# Chain coefficients of a power-law bath

**Conventions.** Hamiltonians are divided by $\hbar$, so energies are angular frequencies. A system with Hamiltonian $H_S$ couples through a dimensionless Hermitian operator $A$ to a continuum of bosons with $[b_\omega,b^\dagger_{\omega'}]=\delta(\omega-\omega')$:

$$H=H_S+A\int d\omega\,g(\omega)(b_\omega+b_\omega^\dagger)+\int d\omega\,\omega\,b_\omega^\dagger b_\omega,\qquad J(\omega)=\pi g(\omega)^2 .$$

The coupling $g$ is real and non-negative. Problems 1 to 5 take the hard cutoff

$$J(\omega)=2\pi\alpha\,\omega_c^{1-s}\omega^s,\quad 0\le\omega\le\omega_c,\qquad s>0,$$

with $J=0$ above $\omega_c$. Problems 6 to 8 replace the hard cutoff by an exponential one. Throughout, $x=\omega/\omega_c$, and chain sites are counted from $n=0$.

## Problem 1. From continuum to chain

Write $J=2\pi\alpha\,\omega_c\,w(x)$ with $w(x)=x^s$ on $[0,1]$. Let $p_n$ be the orthonormal polynomials of $w$, with positive leading coefficients. Show that they turn the bath into a chain with nearest-neighbour hopping, of which the system touches the first site alone. Find the system-chain coupling $c_0$.

**Solution.** Define

$$U_n(\omega)=\sqrt{w(x)/\omega_c}\;p_n(x),\qquad B_n=\int d\omega\,U_n(\omega)\,b_\omega .$$

Since $d\omega=\omega_c\,dx$, $\int d\omega\,U_nU_m=\int dx\,w\,p_np_m=\delta_{nm}$, and therefore $[B_n,B_m^\dagger]=\delta_{nm}$. Polynomials are dense in the weighted space on a bounded interval (Weierstrass), so the set is complete and $b_\omega=\sum_nU_n(\omega)B_n$.

*Coupling.* With $\mu_0=\int w\,dx$ we have $p_0=1/\sqrt{\mu_0}$, hence

$$g=\sqrt{2\alpha\omega_c w}=\omega_c\sqrt{2\alpha\mu_0}\;U_0 .$$

The interaction becomes $c_0A(B_0+B_0^\dagger)$ with

$$c_0^2=2\alpha\omega_c^2\mu_0=\frac{2\alpha\,\omega_c^2}{s+1}.$$

*Bath energy.* Insert the expansion of $b_\omega$:

$$\int d\omega\,\omega\,b^\dagger_\omega b_\omega=\omega_c\sum_{nm}X_{nm}B_n^\dagger B_m,\qquad X_{nm}=\int dx\,w\,x\,p_np_m .$$

The polynomial $xp_n$ has degree $n+1$, so $X_{nm}=0$ for $m>n+1$. By symmetry $X_{nm}=0$ for $m<n-1$ as well. What remains is

$$H_B=\sum_{n\ge0}\left[\omega_nB_n^\dagger B_n+t_n(B_{n+1}^\dagger B_n+B_n^\dagger B_{n+1})\right],$$

with $\omega_n=\omega_cX_{nn}$ and $t_n=\omega_cX_{n,n+1}$. The positive leading coefficients make $t_n>0$.

## Problem 2. The polynomials

Show that

$$R_n(x)=x^{-s}\frac{d^n}{dx^n}\left[x^{n+s}(x-1)^n\right]$$

is orthogonal to all polynomials of lower degree under $w=x^s$. Let $\pi_n$ be its monic multiple. Find the norm $h_n=\int_0^1x^s\pi_n^2\,dx$ and the coefficient $-\sigma_n$ of $x^{n-1}$ in $\pi_n$.

**Solution.** Expand $(x-1)^n$ by the binomial theorem and differentiate term by term:

$$R_n=\sum_{k=0}^n\binom nk(-1)^k\frac{\Gamma(2n+s-k+1)}{\Gamma(n+s-k+1)}\,x^{n-k}.$$

This has degree $n$ and leading coefficient $K_n=\Gamma(2n+s+1)/\Gamma(n+s+1)$. The ratio of the $k=1$ term to the $k=0$ term gives

$$\sigma_n=\frac{n(n+s)}{2n+s}.$$

*Orthogonality.* For a polynomial $q$, integrate $\int_0^1q\,\frac{d^n}{dx^n}[x^{n+s}(x-1)^n]\,dx$ by parts $n$ times. Every boundary term carries a derivative of order below $n$ of the bracket, which vanishes at both ends. The result is

$$\int_0^1x^sq\,R_n\,dx=(-1)^n\int_0^1q^{(n)}(x)\,x^{n+s}(x-1)^n\,dx,$$

which is zero when $\deg q<n$.

*Norm.* Since $\pi_n$ is monic, one factor in $\int x^s\pi_n^2\,dx$ may be replaced by $x^n$. With $\pi_n=R_n/K_n$,

$$h_n=\frac{n!}{K_n}\int_0^1x^{n+s}(1-x)^n\,dx=\frac{(n!)^2\,\Gamma(n+s+1)^2}{\Gamma(2n+s+1)\,\Gamma(2n+s+2)}.$$

The substitution $y=2x-1$ in the Rodrigues formula of the Jacobi polynomials identifies $R_n(x)=n!\,P_n^{(0,s)}(2x-1)$.

## Problem 3. Site energies and hoppings

Find $\omega_n$ and $t_n$ in closed form.

**Solution.** The monic polynomials obey

$$\pi_{n+1}=(x-u_n)\pi_n-v_n\pi_{n-1}.$$

Comparing coefficients of $x^n$ gives $u_n=\sigma_{n+1}-\sigma_n$. Multiplying by $x^s\pi_{n-1}$ and integrating gives $v_nh_{n-1}=\int x^s\,\pi_n\,x\pi_{n-1}\,dx=h_n$. With $p_n=\pi_n/\sqrt{h_n}$ the matrix of Problem 1 has $X_{nn}=u_n$ and $X_{n,n+1}=\sqrt{h_{n+1}/h_n}=\sqrt{v_{n+1}}$.

*Diagonal.* Put $m=2n+s$. Then $4n(n+s)=m^2-s^2$, so $\sigma_n=\frac14(m-s^2/m)$. The step $n\to n+1$ raises $m$ by 2:

$$u_n=\frac14\left[2+s^2\left(\frac1m-\frac1{m+2}\right)\right]=\frac12\left[1+\frac{s^2}{m(m+2)}\right].$$

*Off-diagonal.* The gamma functions in $h_n/h_{n-1}$ cancel to

$$v_n=\frac{n^2(n+s)^2}{(2n+s)^2(2n+s-1)(2n+s+1)} .$$

Therefore

$$\boxed{\;\omega_n=\frac{\omega_c}2\left[1+\frac{s^2}{(s+2n)(s+2n+2)}\right]\;}$$

$$\boxed{\;t_n=\frac{\omega_c\,(n+1)(n+s+1)}{(s+2n+2)(s+2n+3)}\sqrt{\frac{s+2n+3}{s+2n+1}}\;}$$

At $n=0$ the first formula gives $\omega_0=\omega_c(s+1)/(s+2)$, which is the mean of $\omega$ under $J$.

## Problem 4. Far end of the chain and front speed

Find the limits of $\omega_n$ and $t_n$ with their leading corrections. A quantum starts on the end site of a semi-infinite uniform chain that has the limiting coefficients. How fast does its front move?

**Solution.** From Problem 3, $\omega_n-\omega_c/2\to\omega_cs^2/(8n^2)$ to leading order. For the hopping put $M=2n+s+2$ and use $4(n+1)(n+s+1)=M^2-s^2$:

$$t_n=\frac{\omega_c}4\,\frac{1-s^2/M^2}{\sqrt{1-1/M^2}}=\frac{\omega_c}4\left[1+\frac{1-2s^2}{2M^2}+O(M^{-4})\right].$$

Thus $\omega_n\to\omega_c/2$ and $t_n\to\omega_c/4$, both with corrections of order $n^{-2}$.

*Dispersion.* A wave $e^{i(kn-\Omega\tau)}$ in the uniform chain has

$$\Omega(k)=\frac{\omega_c}2(1+\cos k),\qquad \frac{d\Omega}{dk}=-\frac{\omega_c}2\sin k .$$

The band fills $[0,\omega_c]$, the support of $J$. The largest group speed is $\omega_c/2$, reached at $k=\pm\pi/2$.

*Amplitude.* Let $z=\omega_c\tau/2$ and drop the common phase $e^{-iz}$. The equation of motion is $i\,d\psi_n/dz=\frac12(\psi_{n+1}+\psi_{n-1})$ with $\psi_{-1}=0$. On the infinite chain $(-i)^nJ_n(z)$ solves it, because $J_n'=\frac12(J_{n-1}-J_{n+1})$; here $J_n$ with an index is the Bessel function. An image source of opposite sign at site $-2$ enforces $\psi_{-1}=0$:

$$\psi_n=(-i)^n\left[J_n(z)+J_{n+2}(z)\right]=(-i)^n\,\frac{2(n+1)}z\,J_{n+1}(z).$$

*Ahead of the front.* Let $\nu=n+1$ and $z=\nu/\cosh a$ with fixed $a>0$. This is a point that moves faster than $\omega_c/2$. Kapteyn's inequality then reads $|J_\nu(\nu/\cosh a)|\le e^{-\nu(a-\tanh a)}$. Since $a>\tanh a$, the amplitude falls exponentially with $\nu$. The front moves at

$$v_{\rm front}=2\lim_{n\to\infty} t_n=\frac{\omega_c}2\quad\text{sites per unit time}.$$

## Problem 5. What a truncated chain keeps

Keep the sites $0,\dots,N-1$. The zero-temperature bath correlation function is $C(\tau)=\frac1\pi\int J(\omega)e^{-i\omega\tau}d\omega$. To which order in $\tau$ does the truncated chain reproduce it?

**Solution.** In chain form $C(\tau)=c_0^2\,[e^{-i\omega_cX\tau}]_{00}$. The coefficient of $(-i\omega_c\tau)^k/k!$ is $c_0^2$ times

$$(X^k)_{00}=\frac1{\mu_0}\int_0^1x^{k+s}dx=\frac{s+1}{s+k+1}.$$

The matrix element $(X^k)_{00}$ is a sum over walks of $k$ steps from site 0 back to site 0, where a step may also stay in place. A walk that visits the removed site $N$ needs at least $2N$ steps. Hence all orders $k\le2N-1$ agree.

At $k=2N$ one walk is lost, straight out to site $N$ and back. Its weight is $\prod_{j=1}^Nv_j=h_N/h_0$. The leading error is

$$C(\tau)-C_N(\tau)=c_0^2\,\frac{h_N}{h_0}\,\frac{(-i\omega_c\tau)^{2N}}{(2N)!}+O(\tau^{2N+1}).$$

The moments also check the coefficients. For $N=1$ they give $\omega_0/\omega_c=(s+1)/(s+2)$. The order $k=2$ gives $t_0^2/\omega_c^2=\frac{s+1}{s+3}-\left(\frac{s+1}{s+2}\right)^2=\frac{s+1}{(s+2)^2(s+3)}$, as in Problem 3.

## Problem 6. Exponential cutoff

Now let $J(\omega)=2\pi\alpha\,\omega_c^{1-s}\omega^se^{-\omega/\omega_c}$ on $[0,\infty)$. Find $c_0$, $\omega_n$ and $t_n$.

**Solution.** The mapping of Problem 1 holds with $w=x^se^{-x}$ on $[0,\infty)$. Completeness now rests on the theorem that the Laguerre functions are complete on the half-line. The zeroth moment is $\mu_0=\Gamma(s+1)$.

The monic polynomials are

$$\pi_n=(-1)^nx^{-s}e^x\frac{d^n}{dx^n}\left[x^{n+s}e^{-x}\right].$$

Orthogonality follows by $n$ integrations by parts, as in Problem 2. In the Leibniz expansion, the term with all derivatives on $e^{-x}$ gives $x^n$. The term with one derivative on the power gives $-n(n+s)x^{n-1}$. So $\sigma_n=n(n+s)$. The norm is

$$h_n=n!\int_0^\infty x^{n+s}e^{-x}dx=n!\,\Gamma(n+s+1).$$

The rules $u_n=\sigma_{n+1}-\sigma_n$ and $v_n=h_n/h_{n-1}$ did not depend on the weight. They give

$$\omega_n=\omega_c(2n+1+s),\qquad t_n=\omega_c\sqrt{(n+1)(n+1+s)},\qquad c_0^2=2\alpha\omega_c^2\,\Gamma(s+1).$$

Both sequences grow linearly: $\omega_n/n\to2\omega_c$ and $t_n/n\to\omega_c$. There is no limiting uniform chain, and the front speed of Problem 4 does not carry over.

## Problem 7. Spreading along the Laguerre chain

At $\tau=0$ one quantum sits on site 0 of the chain of Problem 6. The system is decoupled and the other sites are empty. Find the probability $P_n(\tau)$ of site $n$ and the mean site $\bar n(\tau)$.

**Solution.** The chain conserves the number of quanta. In the continuum basis each component turns with its own phase, so with $\theta=\omega_c\tau$

$$\psi_n=\int_0^\infty dx\,w\,p_0p_n\,e^{-i\theta x}=\frac{(-1)^n}{\sqrt{h_0h_n}}\int_0^\infty dx\,e^{-i\theta x}\frac{d^n}{dx^n}\left[x^{n+s}e^{-x}\right].$$

Integrate by parts $n$ times. The signs cancel, and the exponential yields $(-i\theta)^n$:

$$\psi_n=\sqrt{\frac{\Gamma(n+s+1)}{n!\,\Gamma(s+1)}}\;\frac{(-i\theta)^n}{(1+i\theta)^{n+s+1}} .$$

Let $p=\theta^2/(1+\theta^2)$ and $q=1-p=1/(1+\theta^2)$. Then

$$P_n=\frac{\Gamma(n+s+1)}{n!\,\Gamma(s+1)}\,q^{s+1}p^n .$$

This is a negative binomial distribution. The binomial series $\sum_n\frac{\Gamma(n+s+1)}{n!\,\Gamma(s+1)}p^n=(1-p)^{-s-1}$ shows $\sum_nP_n=1$. Applying $p\,d/dp$ to its logarithm gives the mean:

$$\bar n=(s+1)\frac pq=(s+1)(\omega_c\tau)^2 .$$

The mean site advances quadratically in time, with speed $d\bar n/d\tau=2(s+1)\omega_c^2\tau$.

## Problem 8. Chain length for a model oxide defect

A model two-level defect in a gate oxide couples to a bath with exponential cutoff. The assumed parameters are $s=$ 1, $\alpha=$ 0.05 and $\hbar\omega_c=$ 10 meV. Tabulate the coefficients beside those of a hard cutoff with the same parameters. Then put one quantum on site 0, as in Problem 7. How many sites hold it after 0.2 ps, up to a probability of 0.001?

**Solution.** The formulas of Problems 3 and 6 give, in meV:

| $n$ | $\hbar\omega_n$, hard | $\hbar t_n$, hard | $\hbar\omega_n$, exponential | $\hbar t_n$, exponential |
|---|---|---|---|---|
| 0 | 6.67 | 2.36 | 20 | 14.1 |
| 1 | 5.33 | 2.45 | 40 | 24.5 |
| 2 | 5.14 | 2.47 | 60 | 34.6 |
| 10 | 5.01 | 2.50 | 220 | 115 |

The coupling $\hbar c_0$ is 2.24 meV for the hard cutoff and 3.16 meV for the exponential one.

*Tail.* For $s=1$, $P_n=(n+1)q^2p^n$. The probability of finding the quantum at site $N$ or beyond is

$$Q_N=\sum_{n\ge N}(n+1)q^2p^n=p^N(1+Nq).$$

To verify, $Q_0=1$ and $Q_N-Q_{N+1}=p^N[1+Nq-p-(N+1)pq]=(N+1)q^2p^N$, while $Q_N\to0$.

*Numbers.* The scaled time is $\theta=\omega_c\tau=$ 3.04, so $p=$ 0.902 and the mean site is $\bar n=2\theta^2=$ 18.5. The smallest $N$ with $Q_N$ below the allowed probability is 90. The sites $0,\dots,N-1$ of the infinite chain then hold the quantum to the required accuracy.

For comparison, the limiting uniform chain of the hard cutoff has a front that covers $\omega_c\tau/2=$ 1.52 sites in the same time. Doubling $\tau$ doubles this distance, but it multiplies $\bar n$ of the Laguerre chain by 4.

The number of sites is plotted against $\tau$ on logarithmic axes for three measures of spreading: the chain length $N$ at which $Q_N$ falls to 0.001 (before rounding up to a whole site), the mean site $\bar n$, and the distance covered by the front of the uniform chain, all with $s=$ 1 and $\hbar\omega_c=$ 10 meV. The line of $\bar n$ is twice as steep as that of the front. The required length stays well above $\bar n$, so a chain cut at the mean site would be too short.

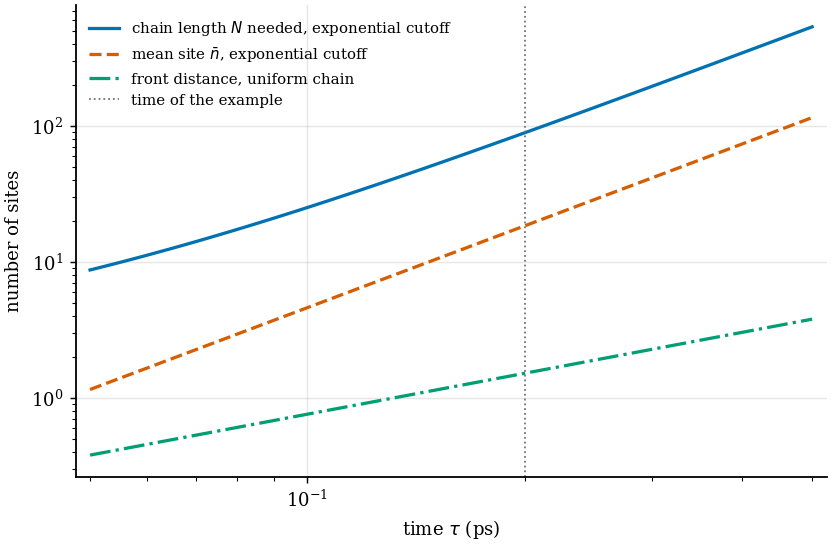

